\section{Tie-line criterion for a stable diffusion barrier}

A barrier and a metal in contact are thermodynamically stable if no reaction between them lowers the Gibbs energy. In a ternary phase diagram this becomes a question about straight lines: the tie line from barrier to metal must survive a finite list of tests. The problems below build the tests, show that the list is complete, and apply it to tungsten on silicon.

\subsection*{Conventions}

\begin{itemize}
\item Temperature $T$ and pressure are fixed, and the system is closed. The phases are finite in number, each with a fixed composition; the elements are included. Interface and strain energies are left out until Problem 7(c).
\item Phase $J$ has the vector $\mathbf n_J$ of atoms of each element per formula unit, $N_J$ atoms in total, and composition $\mathbf x_J=\mathbf n_J/N_J$.
\item $G_J$ is the Gibbs energy of formation per mole of formula units, from the elements in their reference states at the same $T$ and pressure. Elements in these states have $G=0$. Per mole of atoms, $g_J=G_J/N_J$.
\item A reaction energy is products minus reactants, per mole of reaction as written.
\item A \emph{tie line} $AB$ is the straight segment between $\mathbf x_A$ and $\mathbf x_B$. It is \emph{stable} if at none of its points does another mixture of phases have a lower Gibbs energy than $A+B$.
\end{itemize}

\subsection*{Problem 1: a crossing is a reaction}

Segments $AB$ and $CD$ do not lie on one line. Show that they cross at a point interior to both exactly when a balanced reaction with four positive coefficients exists,
\begin{equation}
\nu_A A+\nu_B B\;\rightarrow\;\nu_C C+\nu_D D .
\label{eq:reaction}
\end{equation}

\textbf{Solution.} At a crossing point $P$ there are fractions $\lambda$ and $\mu$, both between 0 and 1, with
\begin{equation}
\lambda\mathbf x_A+(1-\lambda)\mathbf x_B=\mu\mathbf x_C+(1-\mu)\mathbf x_D .
\label{eq:crossing}
\end{equation}
These are fractions of atoms, not of formula units. Insert $\mathbf x_J=\mathbf n_J/N_J$ and set
\begin{equation}
\nu_A=\frac{\lambda}{N_A},\quad \nu_B=\frac{1-\lambda}{N_B},\quad
\nu_C=\frac{\mu}{N_C},\quad \nu_D=\frac{1-\mu}{N_D}.
\end{equation}
Equation \eqref{eq:crossing} then says that each element is balanced, and all four coefficients are positive.

Conversely, start from a balanced reaction with positive coefficients. Adding the balances of the three elements gives the number of atoms on either side,
\begin{equation}
N=\nu_AN_A+\nu_BN_B=\nu_CN_C+\nu_DN_D .
\end{equation}
Dividing the element balances by $N$ returns \eqref{eq:crossing} with $\lambda=\nu_AN_A/N$ and $\mu=\nu_CN_C/N$, both between 0 and 1. So the segments cross.

\subsection*{Problem 2: balance a nitride barrier against silicon}

A model metal M forms a nitride MN and a silicide MSi$_2$. The diagram M--Si--N also contains Si$_3$N$_4$. Does the line MN--Si cross the line MSi$_2$--Si$_3$N$_4$, and where?

\textbf{Solution.} Take one formula unit of Si$_3$N$_4$ as product. Nitrogen requires 4 MN, the metal balance then requires 4 MSi$_2$, and silicon requires $2\cdot4+3=11$ Si:
\begin{equation}
4\,\mathrm{MN}+11\,\mathrm{Si}\;\rightarrow\;4\,\mathrm{MSi_2}+\mathrm{Si_3N_4}.
\label{eq:nitride}
\end{equation}
All coefficients are positive, so the lines cross. Each side holds $N=19$ atoms. The fractions are $\lambda=8/19$ for MN and $\mu=12/19$ for MSi$_2$, and the crossing point has the composition M$_4$Si$_{11}$N$_4$.

\subsection*{Problem 3: which line loses}

Let reaction \eqref{eq:reaction} have the energy
\begin{equation}
\Delta G=\nu_CG_C+\nu_DG_D-\nu_AG_A-\nu_BG_B .
\label{eq:dG}
\end{equation}
Show that $\Delta G<0$ makes $AB$ unstable along its whole interior, and not just at the crossing point.

\textbf{Solution.} At $P$ both pairs have the same overall composition, so their energies can be compared directly. Per mole of atoms,
\begin{equation}
g_{CD}(P)-g_{AB}(P)=\frac{\Delta G}{N}.
\label{eq:gap}
\end{equation}
For $\Delta G<0$ the pair $C+D$ is lower there.

At any other interior point of $AB$ the mixture contains positive amounts $m_A$ and $m_B$. The reaction can therefore run to an extent
\begin{equation}
\xi_{\max}=\min\!\left(\frac{m_A}{\nu_A},\frac{m_B}{\nu_B}\right)>0 ,
\end{equation}
where one reactant is used up. The Gibbs energy changes by $\xi_{\max}\Delta G<0$. No interior point of $AB$ is an equilibrium of $A+B$.

For $\Delta G>0$ the same argument, applied to the reverse reaction, removes $CD$. Hence for $\Delta G\neq0$ \emph{at most} one of two crossing tie lines is stable, and it is the one on the side with the lower total Gibbs energy. The winner of one test can still lose another: a ternary phase with the composition of $P$ and an energy below both pairs removes both lines. For $\Delta G=0$ this test removes neither.

\subsection*{Problem 4: put numbers on the nitride}

For the model system at 950~K, assume $G(\mathrm{MSi_2})=-130$~kJ/mol and $G(\mathrm{Si_3N_4})=-430$~kJ/mol. Test two assumed nitrides, with $G(\mathrm{MN})=-250$~kJ/mol (nitride 1) and $-220$~kJ/mol (nitride 2), against reaction \eqref{eq:nitride}.

\textbf{Solution.} Silicon contributes zero, so
\begin{equation}
\Delta G=4G(\mathrm{MSi_2})+G(\mathrm{Si_3N_4})-4G(\mathrm{MN}).
\end{equation}
Nitride 1 gives $\Delta G=50$~kJ/mol. The line MN--Si wins, by 2.63 kJ per mole of atoms at the crossing point, according to \eqref{eq:gap}. Nitride 2 gives $\Delta G=-70$~kJ/mol and loses. With silicon in excess, each mole of nitride 2 that reacts lowers the Gibbs energy by 17.5~kJ.

Setting $\Delta G=0$ gives the boundary between the two outcomes:
\begin{equation}
G^*(\mathrm{MN})=G(\mathrm{MSi_2})+\tfrac14G(\mathrm{Si_3N_4})=-237.5\ \text{kJ/mol}.
\end{equation}
The nitride passes this test if its formation energy lies below $G^*$.

Nitride 2 has a more negative formation energy per atom than either product, and it still loses. The reason is visible in the balance: the 11 silicon atoms on the left bring no formation energy, while on the right they are all bound. A comparison of single formation energies does not replace the balanced reaction.

\subsection*{Problem 5: a phase on the line itself}

A phase $C$ lies on the segment $AB$, between its ends. State the test. Then take the binary edge M--Si with the compound MSi$_2$, and find the Gibbs energy per mole of atoms after complete reaction, as a function of the silicon fraction $x$.

\textbf{Solution.} The composition of $C$ is a mixture of those of $A$ and $B$, so a balanced reaction $\nu_AA+\nu_BB\rightarrow C$ with positive coefficients exists. The argument of Problem 3 carries over with one product: if
\begin{equation}
G_C-\nu_AG_A-\nu_BG_B<0 ,
\label{eq:online}
\end{equation}
the line $AB$ is unstable along its whole interior.

On the binary edge the reaction is M $+$ 2\,Si $\rightarrow$ MSi$_2$. Both reactants are elements in their reference states, so the left side of \eqref{eq:online} is the formation energy $G_f$ of the compound. One mole of atoms contains $x$ moles of Si and $1-x$ moles of M. The scarcer reactant limits the amount of compound:
\begin{equation}
g(x)=G_f\,\min\!\left(\frac{x}{2},\,1-x\right).
\label{eq:edge}
\end{equation}
Unreacted M $+$ Si has $g=0$ for all $x$. For $G_f<0$, equation \eqref{eq:edge} lies below this at every $x$ between 0 and 1, with its minimum $G_f/3$ at $x=2/3$, the composition of the compound.

\subsection*{Problem 6: the list of tests is complete}

Call a phase stable if every mixture of other phases with its composition has a higher Gibbs energy. Let $A$ and $B$ be stable phases. Show that $AB$ is a stable tie line exactly when it loses neither to a phase on the line nor to a pair whose line crosses it. Then decide whether nitride 1 is stable against silicon.

\textbf{Solution.} Problems 3 and 5 show that one lost test makes $AB$ unstable. For the converse, suppose $AB$ is unstable; a lost test has to be found.

\emph{Step 1.} Let $P(s)$ run along the line from $A$ at $s=0$ to $B$ at $s=1$, with $s$ the fraction of atoms in $B$. Let $g^*(s)$ be the lowest Gibbs energy per mole of atoms that any mixture reaches at $P(s)$. Mixing two lowest mixtures gives an allowed mixture in between, so $g^*$ is convex. Its end values are $g_A$ and $g_B$, since both phases are stable. By assumption it lies below the straight line $(1-s)g_A+sg_B$ at some $s_0$. By convexity it then lies below that line at every interior $s$.

\emph{Step 2.} At $P(s_0)$ choose a lowest mixture with the fewest phases. It has at most three phases, and three do not lie on one line. Otherwise a balanced reaction among them would exist. Its energy would have to be zero, because the mixture is lowest, and running it until a phase vanishes would leave fewer phases. Moreover, every mixture of the chosen phases is itself lowest at its own composition; if not, a small part of the original mixture could be replaced by something lower.

\emph{Step 3.} Go through the cases.
\begin{itemize}
\item \emph{One phase.} It lies on $AB$ and wins test \eqref{eq:online}.
\item \emph{Two phases $C$, $D$, not on the line through $A$ and $B$.} Their segment crosses $AB$ and wins the test of Problem 3.
\item \emph{Two phases on that line.} If neither were strictly between $A$ and $B$, both $A$ and $B$ would lie on $CD$. Being stable, they would have to be $C$ and $D$ themselves, which contradicts step 1. So one of the two lies strictly between $A$ and $B$, and by steps 1 and 2 it wins test \eqref{eq:online}.
\item \emph{Three phases.} $P(s_0)$ is inside their triangle. If $A$ and $B$ were both in the triangle, stability would make them corners, and $P(s_0)$ would lie on a side. So the line $AB$ leaves the triangle at an interior point of $AB$. There the lowest mixture has one or two phases, and an earlier case applies.
\end{itemize}
In each case $AB$ loses a test, which completes the proof.

\emph{Nitride 1.} Consider the phases M, Si, N$_2$, MN, MSi$_2$ and Si$_3$N$_4$. Silicon is a corner of the diagram. At the composition of MN the competing mixture is M $+$ N$_2$, which is higher because $G(\mathrm{MN})<0$. Both phases are stable. No other phase lies on the line MN--Si, and three pairs cross it:
\begin{align}
4\,\mathrm{MN}+11\,\mathrm{Si}&\rightarrow4\,\mathrm{MSi_2}+\mathrm{Si_3N_4}, & \Delta G&=50\ \text{kJ/mol},\\
4\,\mathrm{MN}+3\,\mathrm{Si}&\rightarrow4\,\mathrm{M}+\mathrm{Si_3N_4}, & \Delta G&=570\ \text{kJ/mol},\\
2\,\mathrm{MN}+4\,\mathrm{Si}&\rightarrow2\,\mathrm{MSi_2}+\mathrm{N_2}, & \Delta G&=240\ \text{kJ/mol}.
\end{align}
All three are positive. Within this set of phases, nitride 1 is stable against silicon.

Which of the three tests sets the limit on the formation energy of the nitride? The plot shows the three reaction energies, each divided by the number of moles of MN consumed, against $G(\mathrm{MN})$, with $G(\mathrm{MSi_2})=-130$~kJ/mol and $G(\mathrm{Si_3N_4})=-430$~kJ/mol held fixed. The reaction to MSi$_2$ and Si$_3$N$_4$ has the lowest energy throughout and sets the limit: its line crosses zero at $G^*=-237.5$~kJ/mol, between the two nitrides, while nitride 2 still passes the other two tests.

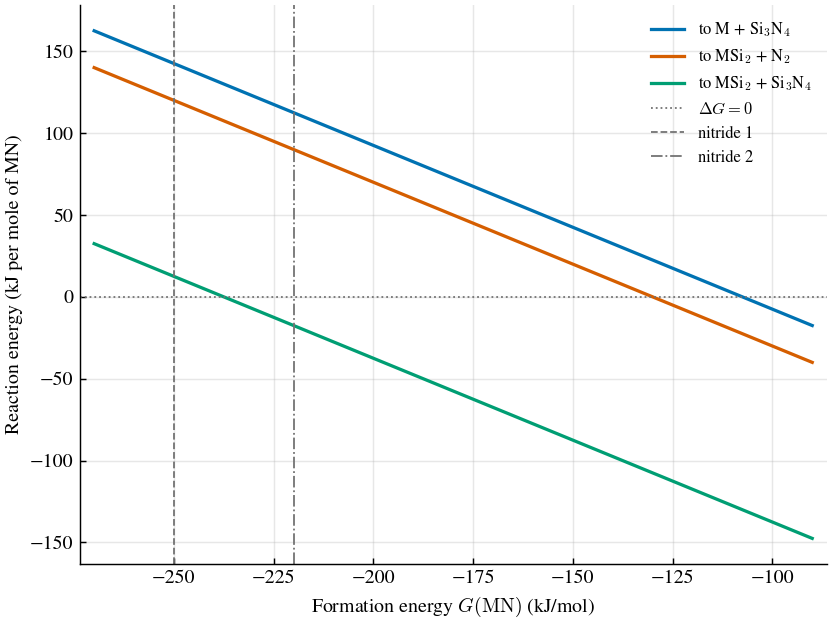

\subsection*{Problem 7: tungsten against silicon at 950~K}

Assume a model formation energy $G_f(\mathrm{WSi_2})=-75$~kJ/mol at 950~K.
\begin{itemize}
\item[(a)] Is W a thermodynamically stable barrier against Si?
\item[(b)] To what activity must the silicon at the W surface be lowered to stop WSi$_2$ formation?
\item[(c)] Creating the two interfaces of a WSi$_2$ layer in place of one W/Si interface costs an assumed $\Delta\gamma=1$~J/m$^2$. Above what layer thickness does the silicide lower the total Gibbs energy?
\end{itemize}

\textbf{Solution.} (a) The tie line W--Si runs along the binary edge, and WSi$_2$ lies on it at $x=2/3$. The test is that of Problem 5,
\begin{equation}
\mathrm{W}+2\,\mathrm{Si}\rightarrow\mathrm{WSi_2},\qquad \Delta G=G_f=-75\ \text{kJ/mol}<0 .
\end{equation}
The line is broken: W is not a stable barrier against Si. At the composition of the compound the gain is 25~kJ per mole of atoms. The verdict needs just the sign of $G_f$, so it holds for every negative value. Further silicides would add tests, but one lost test is enough. A third element does not rescue the line either, since the same reaction remains available to W and Si in every ternary diagram that contains them.

(b) Let a layer between W and Si supply silicon at activity $a_{\mathrm{Si}}$, relative to pure solid silicon, while W and WSi$_2$ are pure. Each mole of silicon then carries the extra energy $RT\ln a_{\mathrm{Si}}$, and two moles are consumed:
\begin{equation}
\Delta G=G_f-2RT\ln a_{\mathrm{Si}} .
\end{equation}
This vanishes at
\begin{equation}
a_{\mathrm{Si}}^*=\exp\!\left(\frac{G_f}{2RT}\right),
\end{equation}
which is 0.867\,\% of the activity of pure silicon in this model. Below $a_{\mathrm{Si}}^*$ this reaction has no driving force. A barrier inserted between W and Si has to hold the silicon activity at the W surface at or below this value.

(c) WSi$_2$ in the C11$_b$ structure has a body-centred tetragonal cell with two formula units. Compiled values (Pavlosiuk 2022) are $a=3.21395$~\AA\ and $c=7.83128$~\AA; the model keeps this cell at 950~K. The molar volume is
\begin{equation}
V_m=\tfrac12N_{\mathrm A}a^2c=24.4\ \text{cm}^3/\text{mol}.
\end{equation}
A strain-free layer of thickness $h$ contains $h/V_m$ moles per area. With pure silicon as reactant it changes the Gibbs energy per area by
\begin{equation}
\Gamma(h)=\Delta\gamma+\frac{h\,G_f}{V_m}.
\label{eq:layer}
\end{equation}
This is negative for
\begin{equation}
h>h^*=-\frac{\Delta\gamma\,V_m}{G_f}=0.325\ \text{nm}.
\end{equation}
The threshold is smaller than the lattice constant $c$. A layer one cell high, $h=c$, already gives $\Gamma=-1.41$~J/m$^2$. In this model the interface cost does not protect the W/Si contact beyond a single cell of silicide.